# Appendix: The quasi-steady boundary profile in the Hwang–Balluffi formula

## A.1 Formula and premises

Copper passes through a columnar nickel barrier film of thickness $h$ along its grain boundaries and collects on the far surface. The depth $x$ runs from the copper source at $x=0$ to the exit surface at $x=h$. The boundaries are perpendicular to the film, have width $\delta$ and diffusivity $D_b$, and have a length $\lambda$ per unit film area. For square columns of side $d$, each column has perimeter $4d$ shared with its neighbours, so $\lambda=2/d$.

Concentrations are amounts per volume: $c_b(x,t)$ in the boundary and $c_s(t)$ in a surface layer of thickness $\delta_s$. The premises are:

1. The grains take up no copper (regime C).
2. The source holds $c_b(0,t)=c_{b0}$ constant, and the boundaries and the exit surface are empty at $t=0$.
3. Copper spreads over the exit surface so fast that $c_s$ is uniform.
4. Surface and boundary are in local equilibrium at the exit, with a constant ratio $s''=c_s/c_b(h,t)$.
5. The exit surface counts as empty up to a delay $t_0$, and the boundary profile is linear in $x$ at each instant after it (quasi-steady).

The value of $t_0$ is taken from the initial transient, which is treated in A.4. For $t\ge t_0$ the formula is then

$$c_s(t)=s''c_{b0}\{1-\exp[-H(t-t_0)]\},\qquad H=\frac{\lambda\delta D_b}{s''\delta_s h},\qquad t_0=\frac{h^2}{6D_b}. \tag{A1}$$

Premise 5 is dropped below, and premises 1 to 4 are kept.

## A.2 Where the assumption enters

Conservation of copper at the exit surface reads

$$\delta_s\frac{dc_s}{dt}=-\lambda\delta D_b\left.\frac{\partial c_b}{\partial x}\right|_{x=h}. \tag{A2}$$

The linear profile replaces the gradient by $-(c_{b0}-c_s/s'')/h$. Equation (A2) then becomes $dc_s/dt=H(s''c_{b0}-c_s)$, whose solution with $c_s(t_0)=0$ is the exponential in (A1).

This replacement omits the copper that the boundaries themselves must store. Under a linear profile they hold $\lambda\delta h\,[c_{b0}+c_b(h,t)]/2$ per film area. As the exit concentration rises, this inventory grows at the rate $(\lambda\delta h/2)\,dc_b(h,t)/dt$, while the surface inventory grows at $s''\delta_s\,dc_b(h,t)/dt$. The ratio of the two rates is $\mu/2$, with

$$\mu=\frac{\lambda\delta h}{s''\delta_s}=\frac{Hh^2}{D_b}. \tag{A3}$$

The inflow at the source must therefore exceed the outflow at the exit by a fraction of order $\mu$, whereas a linear profile has equal flow at both ends. The parameter $\mu$ compares the storage capacity of the boundaries with that of the surface, and the correction is an expansion in it.

## A.3 The first correction to the rate

Let $\xi=x/h$, $\tau=D_bt/h^2$, and let $w=1-c_b/c_{b0}$ be the deficit from saturation. Diffusion in the boundary and equation (A2) give

$$\frac{\partial w}{\partial\tau}=\frac{\partial^2w}{\partial\xi^2},\qquad w(0,\tau)=0,\qquad \frac{\partial w}{\partial\tau}=-\mu\frac{\partial w}{\partial\xi}\ \text{ at }\xi=1. \tag{A4}$$

A decaying mode $w=g(\xi)e^{-b\tau}$ satisfies $g''=-bg$, $g(0)=0$ and $g'(1)=(b/\mu)g(1)$. For small $b$, two integrations starting from the linear profile give

$$g=\xi-\frac{b\,\xi^3}{6}+O(b^2).$$

The exit condition becomes

$$\frac{b}{\mu}=\frac{1-b/2}{1-b/6}+O(b^2)=1-\frac b3+O(b^2),$$

and hence $b=\mu(1-\mu/3)+O(\mu^3)$. In ordinary time the slowest decay rate is

$$H_1=\frac{bD_b}{h^2}=H\left[1-\frac{\mu}{3}+O(\mu^2)\right]. \tag{A5}$$

The surface thus approaches saturation more slowly than (A1) states, by the relative amount $\mu/3$.

For any $\mu$ the modes are $g_n=\sin\beta_n\xi$, with $b_n=\beta_n^2$ and $\beta_n\tan\beta_n=\mu$. The first root lies between 0 and $\pi/2$. Writing the condition as $1/\mu=\cot\beta/\beta$ and expanding the cotangent gives

$$\frac1{b_1}=\frac1\mu+\frac13+\frac{b_1}{45}+O(b_1^2).$$

Keeping the first two terms on the right gives a form that agrees with (A5) to first order:

$$H_1\simeq\frac{H}{1+\mu/3}=\frac{\lambda\delta D_b}{h\,(s''\delta_s+\lambda\delta h/3)}. \tag{A6}$$

One third of the boundary capacity is added to the surface capacity. The third also follows from multiplying $g''=-bg$ by $g$ and integrating:

$$b=\frac{\int_0^1g'^2\,d\xi}{\int_0^1g^2\,d\xi+g(1)^2/\mu}.$$

The trial profile $g=\xi$ has $\int_0^1\xi^2d\xi=1/3$ and reproduces (A6). By the Rayleigh–Ritz theorem this value is an upper bound on $b_1$.

## A.4 The delay

The initial state fixes the amplitude of each mode. Two different modes satisfy

$$\int_0^1g_mg_n\,d\xi+\frac{g_m(1)g_n(1)}{\mu}=0,$$

which follows from integrating $g_mg_n''-g_ng_m''$ and using the exit condition. Projecting the initial deficit $w=1$, including its value at the surface, gives

$$\frac{c_s}{s''c_{b0}}=1-\sum_{n=1}^{\infty}a_ne^{-\beta_n^2\tau},\qquad a_n=\frac{2\sin\beta_n}{\beta_n+\sin\beta_n\cos\beta_n}. \tag{A7}$$

For $n\ge2$ the roots exceed $\pi$, so these terms decay faster than $e^{-\pi^2\tau}$. Once they have decayed, the first term has the form of (A1), with $H$ replaced by $H_1$ and with the delay

$$t_0=\frac{h^2}{D_b}\frac{\ln a_1}{\beta_1^2}=\frac{h^2}{6D_b}\left[1-\frac{\mu}{10}+O(\mu^2)\right]. \tag{A8}$$

The leading value $h^2/(6D_b)$ is the delay in (A1). In the exponent $H_1t_0$, the term in $\mu/10$ contributes at order $\mu^2$. To first order the delay can therefore stay as it is, and the rate alone changes:

$$c_s(t)\simeq s''c_{b0}\left\{1-\exp\left[-H\left(1-\frac\mu3\right)(t-t_0)\right]\right\}. \tag{A9}$$

The mean filling time $\bar t=\int_0^\infty[1-c_s/(s''c_{b0})]\,dt$ checks rate and delay together. Integrating (A4) over all time gives, for $W(\xi)=\int_0^\infty w\,d\tau$, the equation $W''=-1$ with $W(0)=0$ and $W'(1)=1/\mu$. Its solution is $W=(1+1/\mu)\xi-\xi^2/2$, so that

$$\bar t=\frac{h^2}{D_b}W(1)=\frac1H+\frac{h^2}{2D_b}. \tag{A10}$$

Equation (A1), taken as zero before $t_0$, gives $1/H+h^2/(6D_b)$, which is short by $h^2/(3D_b)$. The rate in (A6) supplies the missing time, because $(1+\mu/3)/H=1/H+h^2/(3D_b)$.

## A.5 Size in a copper–nickel film

The correction is evaluated for a model of the copper–nickel stack. Its assumed parameters are $h=$ 20 nm, $d=$ 40 nm, $\delta=$ 0.5 nm, $\delta_s=$ 0.25 nm, $s''=$ 5 and $D_b=$ 10⁻¹⁵ cm²/s. The results belong to this model.

Equation (A3) gives $\mu=$ 0.400. The time constant $1/H$ is 1.00 × 10⁴ s and the delay $h^2/(6D_b)$ is 667 s. By (A5), the first correction lowers the filling rate by 13.3 percent. The root of $\beta\tan\beta=\mu$ gives a reduction of 12.0 percent.

The effect on the accumulated amount depends on time. With $z=H(t-t_0)$, expanding (A9) at fixed $z$ gives a change of $-(\mu/3)ze^{-z}$ in $c_s/(s''c_{b0})$. The magnitude is largest at $z=1$, where it equals $\mu/(3e)$, or 0.0491 in the model. This occurs at $t=t_0+1/H$, which is 1.07 × 10⁴ s.

At $t=$ 12000 s the fractions of saturation are:

| Description | $c_s/(s''c_{b0})$ |
|---|---|
| Linear profile, (A1) | 0.678 |
| First correction, (A9) | 0.626 |
| First four modes of (A7) | 0.632 |

The linear profile overstates the accumulation, and the first correction removes more than four fifths of the error at this time.

The same correction enters a diffusivity deduced from accumulation data. Suppose that the late slope $\Lambda=-d\ln[1-c_s/(s''c_{b0})]/dt$ is known. Identifying $\Lambda$ with $H$ gives an apparent diffusivity $D_{app}=\Lambda h^2/\mu$, whereas (A6) gives

$$D_b\simeq\Lambda h^2\left(\frac1\mu+\frac13\right)=D_{app}\left(1+\frac\mu3\right). \tag{A11}$$

In the model $D_{app}$ is 0.880 of the true $D_b$. Since $D_b$ cancels from $\mu$, a different diffusivity rescales all times and leaves this fraction unchanged.

The segregation ratio does change it. The next table keeps the geometry and varies the assumed $s''$. Its last three columns give $H_1/H$.

| $s''$ | $\mu$ | $1-\mu/3$ | $1/(1+\mu/3)$ | Root, $\beta_1^2/\mu$ |
|---|---|---|---|---|
| 1 | 2.00 | 0.333 | 0.600 | 0.580 |
| 5 | 0.400 | 0.867 | 0.882 | 0.880 |
| 20 | 0.100 | 0.967 | 0.968 | 0.968 |

In the first row the boundaries have a larger storage capacity than the surface, since $\mu>1$. There the linear term overcorrects, and the capacity form (A6) lies closer to the root.

The straight line of the first correction drops further and further below the root as $\mu$ grows. Plotted is $H_1/H$ against $\mu$, the only parameter on which this ratio depends; the horizontal line is the rate of (A1), and the vertical line marks the model's $\mu=$ 0.400. The capacity form stays slightly above the root and follows it closely over the whole range shown.

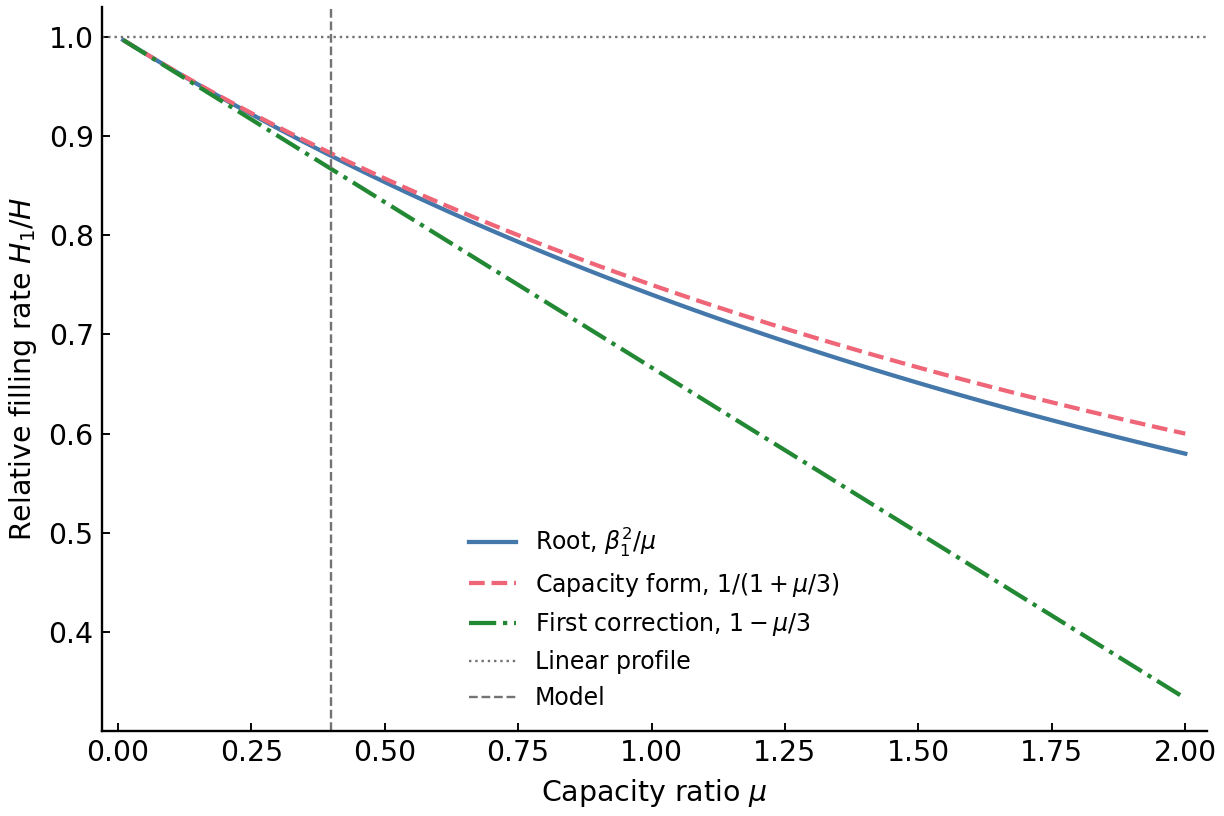

For square columns the relative correction is

$$\frac\mu3=\frac{2\delta h}{3s''\delta_sd}. \tag{A12}$$

It grows with the aspect ratio $h/d$ of the columns and falls as the exit surface binds copper more strongly relative to the boundary. With the model's geometry, $\mu/3$ stays below 5 percent if $s''$ exceeds 13.3.